# The Schulten–Gordon recurrence and its direction of stability

Fix every argument of a 3j symbol except the first angular momentum. The result is a string of numbers

$$f(j)=\begin{pmatrix} j&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix}.$$

We derive a three-term recurrence for this string, find the direction in which it keeps errors under control, and turn it into an algorithm. At each **Predict**, write down your answer before reading on.

## 1. Premises and conventions

Set $\hbar=1$. Two commuting angular momenta $\mathbf J_2$ and $\mathbf J_3$ have fixed quantum numbers $j_2$ and $j_3$, integer or half-integer, and their sum is $\mathbf J=\mathbf J_2+\mathbf J_3$. The projections $m_2$ and $m_3$ are allowed values for $j_2$ and $j_3$, and $M=m_2+m_3=-m_1$. The quantum number $j$ runs in unit steps from

$$j_{\min}=\max(|j_2-j_3|,|m_1|)\quad\text{to}\quad j_{\max}=j_2+j_3 .$$

Outside this range we set $f(j)=0$. Two abbreviations will shorten the algebra:

$$D=j_2-j_3,\qquad S=j_2+j_3+1,\qquad DS=j_2(j_2+1)-j_3(j_3+1).$$

We use the Condon–Shortley phases. The raising operator acts as

$$J_+|j,m\rangle=\sqrt{j(j+1)-m(m+1)}\;|j,m+1\rangle ,$$

the coupled state with $j=M=j_{\max}$ equals $|j_2,j_2\rangle|j_3,j_3\rangle$, and the elements $\langle j,M|J_{2z}|j-1,M\rangle$ are positive. The Clebsch–Gordan coefficients are then real. The definition of the 3j symbol, with its invariance under cyclic permutation of columns, gives

$$c_j\equiv\langle j_2m_2\,j_3m_3|j,M\rangle=(-1)^{j_2-j_3-m_1}\sqrt{2j+1}\,f(j).\tag{1}$$

The phase in (1) does not depend on $j$.

Finally, $\mathbf J_2$ is a vector operator with respect to $\mathbf J$. By the Wigner–Eckart theorem, $J_{2z}$ conserves $M$, changes $j$ by at most one unit, and has elements of the form

$$e_j\equiv\langle j,M|J_{2z}|j,M\rangle=g_jM,\qquad a_j\equiv\langle j,M|J_{2z}|j-1,M\rangle=b_j\sqrt{j^2-M^2},\tag{2}$$

where $g_j$ and $b_j$ are independent of $M$.

## 2. Why there are three terms

> **Predict.** The $c_j$ are the components of the product state $|j_2,m_2\rangle|j_3,m_3\rangle$ in the coupled basis. What equation follows if you apply $J_{2z}$ to that state?

The product state is an eigenvector of $J_{2z}$ with eigenvalue $m_2$. In the coupled basis, (2) makes $J_{2z}$ a real, symmetric, tridiagonal matrix. Row $j$ of the eigenvalue equation reads

$$a_{j+1}c_{j+1}+a_jc_{j-1}=q_jc_j,\qquad q_j=m_2-e_j .\tag{3}$$

At the ends we put $a_{j_{\min}}=a_{j_{\max}+1}=0$, since the states to which these elements would lead do not exist. The eigenvalue is known in advance, so no diagonalisation is needed. What remains is to find $g_j$ and $b_j$.

## 3. The matrix elements

> **Predict.** Since $g_j$ and $b_j$ do not depend on $M$, you may choose $M$ freely. Which choice removes one of the three terms?

Choose $M=j$. There is no state $|j-1,j\rangle$, so

$$J_{2z}|j,j\rangle=g_j\,j\,|j,j\rangle+b_{j+1}\sqrt{2j+1}\,|j+1,j\rangle .$$

The mean $\mu$ and variance $\sigma^2$ of $J_{2z}$ in the state $|j,j\rangle$ are therefore

$$\mu=g_j\,j,\qquad \sigma^2=(2j+1)\,b_{j+1}^2 .$$

We now compute both in the product basis. Write

$$|j,j\rangle=\sum_{m=j-j_3}^{j_2}\gamma_m\,|j_2,m\rangle|j_3,j-m\rangle .$$

The operator $J_+=J_{2+}+J_{3+}$ annihilates this state. The coefficient of $|j_2,m+1\rangle|j_3,j-m\rangle$ in $J_+|j,j\rangle$ must vanish:

$$\gamma_m\sqrt{\alpha(m)}+\gamma_{m+1}\sqrt{\beta(m+1)}=0,$$

where

$$\alpha(m)=j_2(j_2+1)-m(m+1),\qquad \beta(m)=j_3(j_3+1)-(j-m)(j-m+1).$$

Move one term to the right and square. The probabilities $p_m=\gamma_m^2$ obey

$$p_m\,\alpha(m)=p_{m+1}\,\beta(m+1).\tag{4}$$

Because $\alpha(j_2)=0$ and $\beta(j-j_3)=0$, equation (4) also holds across the ends of the range, with $p_m=0$ outside it.

> **Predict.** How can you extract the mean and the variance from (4) without solving for $p_m$?

Sum it over $m$, once as it stands and once with a weight. Let angle brackets denote averages with $p_m$. The plain sum gives $\langle\beta-\alpha\rangle=0$. The terms in $m^2$ cancel in the difference,

$$\beta(m)-\alpha(m)=2(j+1)m-j(j+1)-DS,$$

and so

$$\mu=\frac{j(j+1)+DS}{2(j+1)},\qquad \beta(m)-\alpha(m)=2(j+1)(m-\mu).$$

Next multiply (4) by $m+1$ and sum. This gives $\langle(m+1)\alpha\rangle=\langle m\beta\rangle$, that is, $\langle m(\beta-\alpha)\rangle=\langle\alpha\rangle$. With $\langle m^2\rangle=\mu^2+\sigma^2$ it becomes

$$2(j+1)\sigma^2=j_2(j_2+1)-\mu(\mu+1)-\sigma^2 ,$$

whence

$$\sigma^2=\frac{(j_2-\mu)(j_2+\mu+1)}{2j+3}.$$

Since $2j_2+1=D+S$, both brackets factorise:

$$j_2-\mu=\frac{(j+1-D)(S-j-1)}{2(j+1)},\qquad j_2+\mu+1=\frac{(j+1+D)(S+j+1)}{2(j+1)}.$$

Divide $\sigma^2$ by $2j+1$ to obtain $b_{j+1}^2$, and lower the index by one:

$$b_j^2=\frac{(j^2-D^2)(S^2-j^2)}{4j^2(4j^2-1)} .$$

The phase convention selects the positive root. Inserting $b_j$ and $g_j=\mu/j$ in (2) gives

$$e_j=-m_1\,\frac{j(j+1)+DS}{2j(j+1)},\qquad a_j=\frac{A(j)}{2j\sqrt{4j^2-1}},\tag{5}$$

with

$$A(j)=\sqrt{\left[j^2-(j_2-j_3)^2\right]\left[(j_2+j_3+1)^2-j^2\right]\left[j^2-m_1^2\right]}.\tag{6}$$

The formula for $a_j$ applies for $j_{\min}<j\le j_{\max}$, where it is positive. The formula for $e_j$ applies for $j>0$. If $j=0$ occurs, then $M=0$ and (2) gives $e_0=0$.

## 4. The recurrence for the 3j symbols

> **Predict.** Substitute (1) into (3). Which common factor clears all the denominators?

The phase cancels, and the two outer coefficients become

$$a_{j+1}\sqrt{2j+3}=\frac{A(j+1)}{2(j+1)\sqrt{2j+1}},\qquad a_j\sqrt{2j-1}=\frac{A(j)}{2j\sqrt{2j+1}} .$$

The factor is therefore $2j(j+1)\sqrt{2j+1}$. After multiplying by it and collecting all terms on the left, the coefficient of $f(j)$ is $2j(j+1)(2j+1)(e_j-m_2)$. By (5) and $-m_1-2m_2=m_3-m_2$,

$$2j(j+1)(e_j-m_2)=j(j+1)(m_3-m_2)-m_1DS .$$

We have reached the **Schulten–Gordon recurrence**,

$$\boxed{\,jA(j+1)f(j+1)+B(j)f(j)+(j+1)A(j)f(j-1)=0\,}\tag{7}$$

with $A$ from (6) and

$$B(j)=-(2j+1)\Big\{m_1\big[j_2(j_2+1)-j_3(j_3+1)\big]-j(j+1)(m_3-m_2)\Big\}.$$

> **Predict.** A three-term recurrence needs two starting values in general. How many does this one need at an end of the string?

It needs one. Equation (6) gives $A(j_{\min})=0$ and $A(j_{\max}+1)=0$, so at either end (7) has two terms. One end value then determines the whole string. Neither end value can vanish, since the whole string would vanish with it, whereas the $c_j$ are the components of a unit vector.

The case $j_{\min}=0$ needs a separate first step. Here $j_2=j_3$ and $m_1=0$, and (7) at $j=0$ reads $0=0$. For $j_2>0$, return to (3), which gives $a_1c_1=m_2c_0$ with $a_1=\sqrt{j_2(j_2+1)/3}$. Hence

$$f(1)=\frac{m_2}{\sqrt{j_2(j_2+1)}}\,f(0).\tag{8}$$

## 5. Where the string grows

The symmetric form (3) is convenient for studying growth.

> **Predict.** Suppose the coefficients in (3) were constants $a$ and $q$. For which values of $q/a$ would the solutions oscillate?

The trial solution $c_j=r^j$ gives $r+1/r=q/a$, whose two roots have product one. For $|q|<2a$ both lie on the unit circle, and the solutions oscillate. For $|q|>2a$ both are real, so one solution grows and the other decays.

For the actual, varying coefficients we accordingly call an index $j$ **forbidden** if

$$|q_j|>2h_j,\qquad h_j=\max(a_j,a_{j+1}).\tag{9}$$

The **lower tail** is the unbroken run of forbidden indices that starts at $j_{\min}$. The **upper tail** is the corresponding run that ends at $j_{\max}$. Either may be empty. They cannot cover the whole string: at the index where $|c_j|$ is largest, (3) gives $|q_j|\le a_j+a_{j+1}\le 2h_j$, so that index is not forbidden.

> **Predict.** In a tail, does $|c_j|$ rise or fall as you move away from the end?

It rises, as induction shows. Take $j$ in the lower tail and suppose $|c_{j-1}|<|c_j|$. This is true at $j_{\min}$, where $c_{j-1}=0$. The triangle inequality applied to (3), followed by (9), gives

$$a_{j+1}|c_{j+1}|\ge(|q_j|-a_j)\,|c_j|>h_j|c_j| .$$

Since $h_j\ge a_{j+1}$, it follows that $|c_{j+1}|>|c_j|$, which continues the induction.

We shall also need a weight for the link between $j-1$ and $j$:

$$w_j=a_jc_{j-1}c_j=\frac{A(j)}{2j}\,f(j-1)f(j).\tag{10}$$

The same inequality gives

$$|w_{j+1}|>h_jc_j^2\ge a_j|c_{j-1}c_j|=|w_j| .$$

Equation (3) and condition (9) keep their form when the order of the indices is reversed, so the argument applies to the upper tail too. **In each tail, both $|c_j|$ and $|w_j|$ increase inward.**

## 6. What happens to an error

Our error model is a single relative error $\varepsilon$ in one entry, after which the recurrence is continued without further error. The computed sequence $y_j$ then solves (3) from that point on, but with altered starting values.

> **Predict.** Two sequences obey the same symmetric recurrence. Which combination of them is independent of $j$?

It is the discrete Wronskian

$$W_j=a_j\,(c_{j-1}y_j-c_jy_{j-1}).$$

Indeed, using (3) for each sequence,

$$W_{j+1}-W_j=c_j(a_{j+1}y_{j+1}+a_jy_{j-1})-y_j(a_{j+1}c_{j+1}+a_jc_{j-1})=0,$$

because both products equal $q_jc_jy_j$. Call the constant $W$.

Consider a stretch on which no $c_j$ vanishes; by Section 5, each tail is such a stretch. Define the relative error $\rho_j=y_j/c_j-1$, which by (1) is also the relative error of $f(j)$. Dividing $W$ by $w_j$ gives

$$\rho_j-\rho_{j-1}=\frac{W}{w_j}.$$

For an upward run, let $\rho_{k-1}=0$ and $\rho_k=\varepsilon$. Then $W=\varepsilon w_k$. For a downward run, let $\rho_k=0$ and $\rho_{k-1}=\varepsilon$. Then $W=-\varepsilon w_k$. Summing the differences as far as the index $n$ gives

$$\rho_n=\varepsilon\sum_{j=k}^{n}\frac{w_k}{w_j}\quad\text{(upward)},\qquad \rho_n=\varepsilon\sum_{j=n+1}^{k}\frac{w_k}{w_j}\quad\text{(downward)}.\tag{11}$$

In both cases each link crossed contributes the weight of the link where the error was made, divided by its own weight.

> **Predict.** Combine (11) with Section 5. In which direction should you cross a tail?

Cross it **inward**. The weights then increase along the run, so no term in (11) exceeds one in modulus. After $L$ links within the tail,

$$|\rho_n|\le L\,|\varepsilon| ,$$

however much the string has grown on the way.

On an **outward** run the weights decrease, and each term is larger in modulus than the one before. Crossing link $j$ changes the relative error by

$$|\rho_j-\rho_{j-1}|=|\varepsilon|\,\frac{a_k\,|c_{k-1}c_k|}{a_j\,|c_{j-1}c_j|}.$$

The fall of the string enters twice, once for each entry of the link. At least one of those two entries has a relative error of half this amount or more.

Thus the inward run follows the growing solution, while the outward run follows a decaying solution that the error can overtake. If both tails are present, a single pass from end to end must cross one of them outward. This is the reason for using two passes.

## 7. Matching and normalisation

Choose an index $k$ that lies in neither tail.

1. Set $u(j_{\min})=1$ and run (7) upward to $u(k+1)$, using (8) for the first step if $j_{\min}=0$.
2. Set $v(j_{\max})=1$ and run (7) downward to $v(k)$.

No step is then centred in a tail that is being crossed outward. If $k=j_{\max}$, stop the upward pass at $k$; it already covers the string and no matching is needed.

> **Predict.** Both passes are proportional to $f$. Why might it be unsafe to join them with the ratio $u(k)/v(k)$?

The index $k$ may be a zero of $f$. Two consecutive entries cannot both vanish, however, since the recurrence would then make every entry zero. We therefore match on two points. Minimising $\sum_{j=k}^{k+1}[u(j)-\lambda v(j)]^2$ gives

$$\lambda=\frac{u(k)v(k)+u(k+1)v(k+1)}{v(k)^2+v(k+1)^2},$$

whose denominator is positive. Define the joined string by $F(j)=u(j)$ for $j\le k$ and $F(j)=\lambda v(j)$ for $j>k$.

> **Predict.** One overall factor is still unknown. What fixes its size, and what fixes its sign?

The product state has unit norm, so $\sum_jc_j^2=1$. By (1),

$$\sum_j(2j+1)f(j)^2=1 .$$

For the sign, note that $|j_{\max},M\rangle$ is obtained from $|j_2,j_2\rangle|j_3,j_3\rangle$ by repeated action of $J_{2-}+J_{3-}$, whose nonzero elements are positive. Hence $c_{j_{\max}}>0$, and (1) gives the sign of $f(j_{\max})$. Together,

$$f(j)=(-1)^{j_2-j_3-m_1}\,\operatorname{sgn}F(j_{\max})\,\frac{F(j)}{\sqrt{\sum_{j'}(2j'+1)F(j')^2}} .\tag{12}$$

The string has $N=j_{\max}-j_{\min}+1\le 2\min(j_2,j_3)+1$ entries. Locating the tails, recurring and normalising each take a fixed number of arithmetic operations and square roots per entry. The whole string therefore costs $O(N)$ operations, which is at most linear in the angular momenta.

## 8. Illustration: H₂O + H₂ at $J$ = 40

In a close-coupling basis, the rotational angular momenta of the two molecules are coupled to $j_{12}$. This is coupled with the orbital angular momentum $l$ of the collision to the total $J$. A channel function is

$$\sum_{m_l,m}\langle l\,m_l\,j_{12}\,m|J,M_J\rangle\,Y_{lm_l}(\hat{\mathbf R})\,|j_{12},m\rangle ,$$

where $\hat{\mathbf R}$ is the direction of the intermolecular axis. Take the quantisation axis along $\hat{\mathbf R}$. Then $Y_{lm_l}=\delta_{m_l0}\sqrt{(2l+1)/4\pi}$, and the amplitude for rotor projection $K$ on that axis is proportional to $\sqrt{2l+1}\,\langle l\,0\,j_{12}K|J,K\rangle$. Apart from a factor independent of $l$, this is $(-1)^l\sqrt{2l+1}\,f(l)$ with

$$f(l)=\begin{pmatrix} l&j_{12}&J\\ 0&K&-K\end{pmatrix}.$$

One string thus connects a body-fixed channel to all the space-fixed channels $l$.

Take $J$ = 40, with rotational quantum numbers 10 for H₂O and 2 for H₂, coupled to $j_{12}$ = 12, and choose $K$ = 12. The string has 25 entries, from $l$ = 28 to $l$ = 52.

Since $m_1=0$, we have $e_l=0$ and $q_l=K$, so (9) becomes $K>2\max(a_l,a_{l+1})$. By (5), the lower tail ends at $l$ = 34 and the upper tail begins at $l$ = 43. We match between them, at $l=38$ and $39$. The two passes give $\lambda$ = 0.02323, and (12) gives the following values.

| $l$ | $f(l)$ | Region |
|---|---|---|
| 28 | 1.80 × 10⁻⁴ | lower tail |
| 31 | 0.00473 | lower tail |
| 34 | 0.0231 | lower tail |
| 38 | 0.0457 | between the tails |
| 39 | 0.0440 | between the tails |
| 43 | 0.0172 | upper tail |
| 48 | 7.50 × 10⁻⁴ | upper tail |
| 52 | 4.18 × 10⁻⁶ | upper tail |

The link weights (10) are positive and fall steadily from $w_{39}$ = 0.980 to $w_{52}$ = 2.21 × 10⁻⁸.

> **Predict.** Assume a single relative error $\varepsilon$ = 1.0 × 10⁻⁷. In one run it enters at $l=39$ and we recur outward to $l=52$. In another it enters at $l=51$ and we recur inward to $l=38$. Use (11) to estimate the final error of each run.

Both runs cross the same links. Outward, the largest term of (11) is the last, $\varepsilon w_{39}/w_{52}$ = 4.44. Inward, the largest term is the first, $\varepsilon$ itself, and the second is smaller by the factor $w_{52}/w_{51}$ = 0.0334. Carrying out both runs with (7) gives these relative errors.

| $l$ | $\rho_l$, outward run (read down) | $\rho_l$, inward run (read up) |
|---|---|---|
| 38 | 0 | 1.04 × 10⁻⁷ |
| 39 | 1.00 × 10⁻⁷ | 1.04 × 10⁻⁷ |
| 43 | 1.07 × 10⁻⁶ | 1.04 × 10⁻⁷ |
| 48 | 2.21 × 10⁻⁴ | 1.04 × 10⁻⁷ |
| 51 | 0.160 | 1.00 × 10⁻⁷ |
| 52 | 4.60 | 0 |

The final errors equal the sums in (11). The outward run multiplies the initial error by 4.60 × 10⁷, so that the error in $f(52)$ exceeds $f(52)$ itself. The inward run, over the same links and with the same recurrence, multiplies it by 1.04.

The outward error climbs ever more steeply through the upper tail, while the inward error stays level near $\varepsilon$. The points show $\rho_l$ for both runs on a logarithmic scale, with $J$ = 40, $j_{12}=K$ = 12 and $\varepsilon$ = 1.0 × 10⁻⁷. The line is the largest term of the outward sum (11), $\varepsilon w_{39}/w_l$, drawn smoothly between integer $l$; deep in the tail it accounts for almost the whole error.

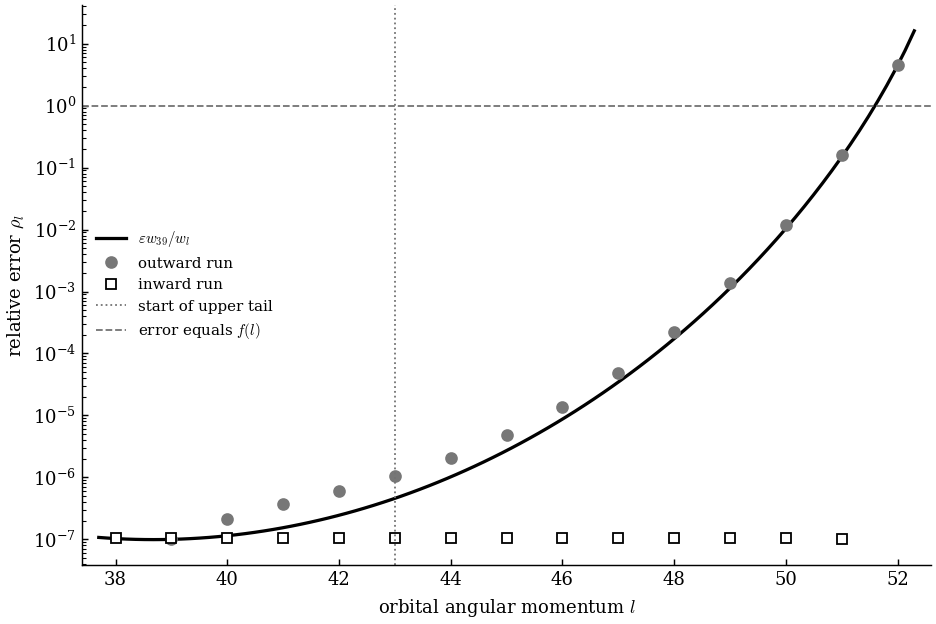

